Gel point of a novolac cyanate ester: where does the 2 in 1/(2(f − 1)) come from, and which f do I use?

QUESTION

I am modelling the cure of a novolac cyanate ester for a package substrate. The cyanate groups (–OCN) react by cyclotrimerization: three groups close one triazine ring. My resin has a mean functionality of 4 cyanate groups per molecule.

For groups that bond in pairs I know the mean-field gel point 1/(f − 1), which would be 1/3 here. For triazine rings I was given 1/(2(f − 1)), which would be 1/6. What is the smallest model that gives the second formula exactly? And may I insert the mean functionality if the molecules are not all alike?

ANSWER

The 2 counts the new molecules that a ring leads to. The formula holds with f = 4 if every molecule carries four groups. If functionalities are mixed, f has to be the mean taken over groups, not over molecules, and gelation then comes earlier than 1/6.

Premises

Let p be the conversion, the fraction of cyanate groups that have reacted. The model assumes that

– every reacted group sits in a triazine ring, three groups to a ring;
– all groups are equally reactive, and the partners in a ring are drawn at random from all groups;
– finite molecules contain no closed loops other than the triazine rings themselves;
– the system is infinitely large, and every monomer has at least two groups.

The gel point is the conversion above which a monomer has a nonzero probability of belonging to an infinite molecule.

The smallest model: a dicyanate

Take f = 2. Choose a group on some monomer and look outward through it. Let w be the probability that the structure found there is finite.

With probability 1 − p the group is unreacted, and the structure ends at once. With probability p it sits in a ring, which leads to two further monomers. Each of these has one other group, and the structure beyond that group is finite with probability w. Both must be finite, so

w = 1 − p + p w².

This quadratic factorizes:

(w − 1)(p w − (1 − p)) = 0,

with roots w = 1 and w = (1 − p)/p.

To see which root applies, let wₙ be the probability that the structure ends after fewer than n successive rings. Then w₀ = 0, and wₙ₊₁ follows from wₙ by inserting it on the right-hand side. That side increases with w, so the sequence rises to the smallest root between 0 and 1.

For p ≤ 1/2 the second root is not below 1, so w = 1 and there is no gel. For p > 1/2 the smaller root is w = (1 − p)/p. A monomer belongs to a finite molecule if the structures beyond both its groups are finite, which has probability w². The gel fraction is therefore

1 − w² = (2p − 1)/p² for p > 1/2.

It is zero at p = 1/2 and one at p = 1. At p = 0.6, for example, w = 0.667 and the gel fraction is 0.556. The dicyanate thus gels at p = 1/2, in agreement with 1/(2(f − 1)) for f = 2.

The general statement for equal molecules

With f groups per monomer, each of the two monomers reached through a ring has f − 1 other groups. The equation becomes

w = F(w), F(w) = 1 − p + p w^(2(f − 1)).

For 0 < p < 1, F is strictly convex between 0 and 1, with F(0) = 1 − p > 0 and F(1) = 1. Its slope at w = 1 is

F′(1) = 2p(f − 1).

If this slope is at most 1, the curve F lies above its tangent at w = 1, and hence above the line w, for all w < 1. The smallest root is then w = 1, and there is no gel. If the slope exceeds 1, F lies below the line just left of w = 1 but above it at w = 0. The two must cross in between, so w < 1 and a gel exists. The gel point is

p_c = 1/(2(f − 1)).

For f = 4 this is 1/6, or 0.1667. If groups bonded in pairs, a reacted group would lead to one new monomer. The exponent would be f − 1 and the gel point 1/(f − 1), which is your 1/3.

The smallest novolac with a spread

Now let the molecules differ. Two kinds suffice. As an assumed composition, take equal numbers of molecules with 3 and 5 groups. The mean functionality is still 4.

A ring picks groups, not molecules. Of every 8 groups, 3 belong to the smaller molecules and 5 to the larger ones. A monomer reached through a ring is therefore of the smaller kind with probability 3/8 and has 2 other groups, or of the larger kind with probability 5/8 and has 4 other groups. The structure beyond it is finite with probability

φ(w) = (3w² + 5w⁴)/8,

and the equation for w is

w = 1 − p + p φ(w)².

The right-hand side is again strictly convex, so the same slope argument applies. Since φ(1) = 1 and φ′(1) = (6 + 20)/8 = 13/4, the slope at w = 1 is 2p · 13/4 = 13p/2. The gel point is

p_c = 2/13, or 0.1538.

This is below the value for equal molecules, although the mean functionality is the same.

Which mean belongs in the formula

For any mixture, let xᵢ be the fraction of molecules with fᵢ groups. A group chosen at random sits on a molecule of kind i with probability xᵢfᵢ/Σxⱼfⱼ. Repeating the slope calculation gives

p_c = 1/(2(f_g − 1)), f_g = Σxᵢfᵢ² / Σxᵢfᵢ.

If f̄ is the ordinary mean per molecule and σ² the variance of the functionality, then Σxᵢfᵢ² = f̄² + σ², so

f_g = f̄ + σ²/f̄.

For f̄ = 4 this becomes

p_c = 1/(6 + σ²/2).

Equal molecules have σ² = 0 and give 1/6. The two-component model has σ² = 1 and f_g = 17/4, and gives 2/13. Any spread at fixed mean lowers the gel point, because σ² is then positive.

A conversion at which the difference matters

Take p = 0.16, which lies between the two gel points.

– All molecules with four groups: the slope is 6p = 0.96, below 1. There is no gel.
– Equal numbers with 3 and 5 groups: the slope is 13p/2 = 1.04, above 1. The root below 1 is w = 0.9864.

In the second case a molecule of the original resin remains in the sol with probability w³ if it has three groups and w⁵ if it has five. The fraction of the original molecules bound into the gel is

1 − (w³ + w⁵)/2 = 0.0532.

So at the same conversion and the same mean functionality, one model resin is still entirely sol and the other has gelled. For your resin, 1/6 is the mean-field gel point if σ² = 0; otherwise you need the variance of the functionality as well as its mean.

The comparison of the two resins at p = 0.16 is extended here to a range of conversions. The plot shows the fraction of the original molecules bound into the gel, which is 1 − w⁴ if all molecules have four groups and 1 − (w³ + w⁵)/2 for equal numbers with 3 and 5 groups. The mixed resin starts to gel at p = 0.1538 and the uniform one only at p = 0.1667, so at the marked conversion only the mixed resin contains a gel.

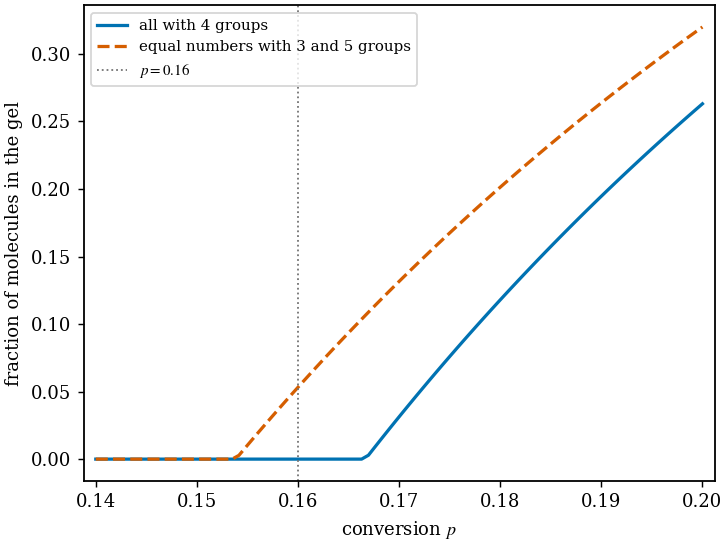

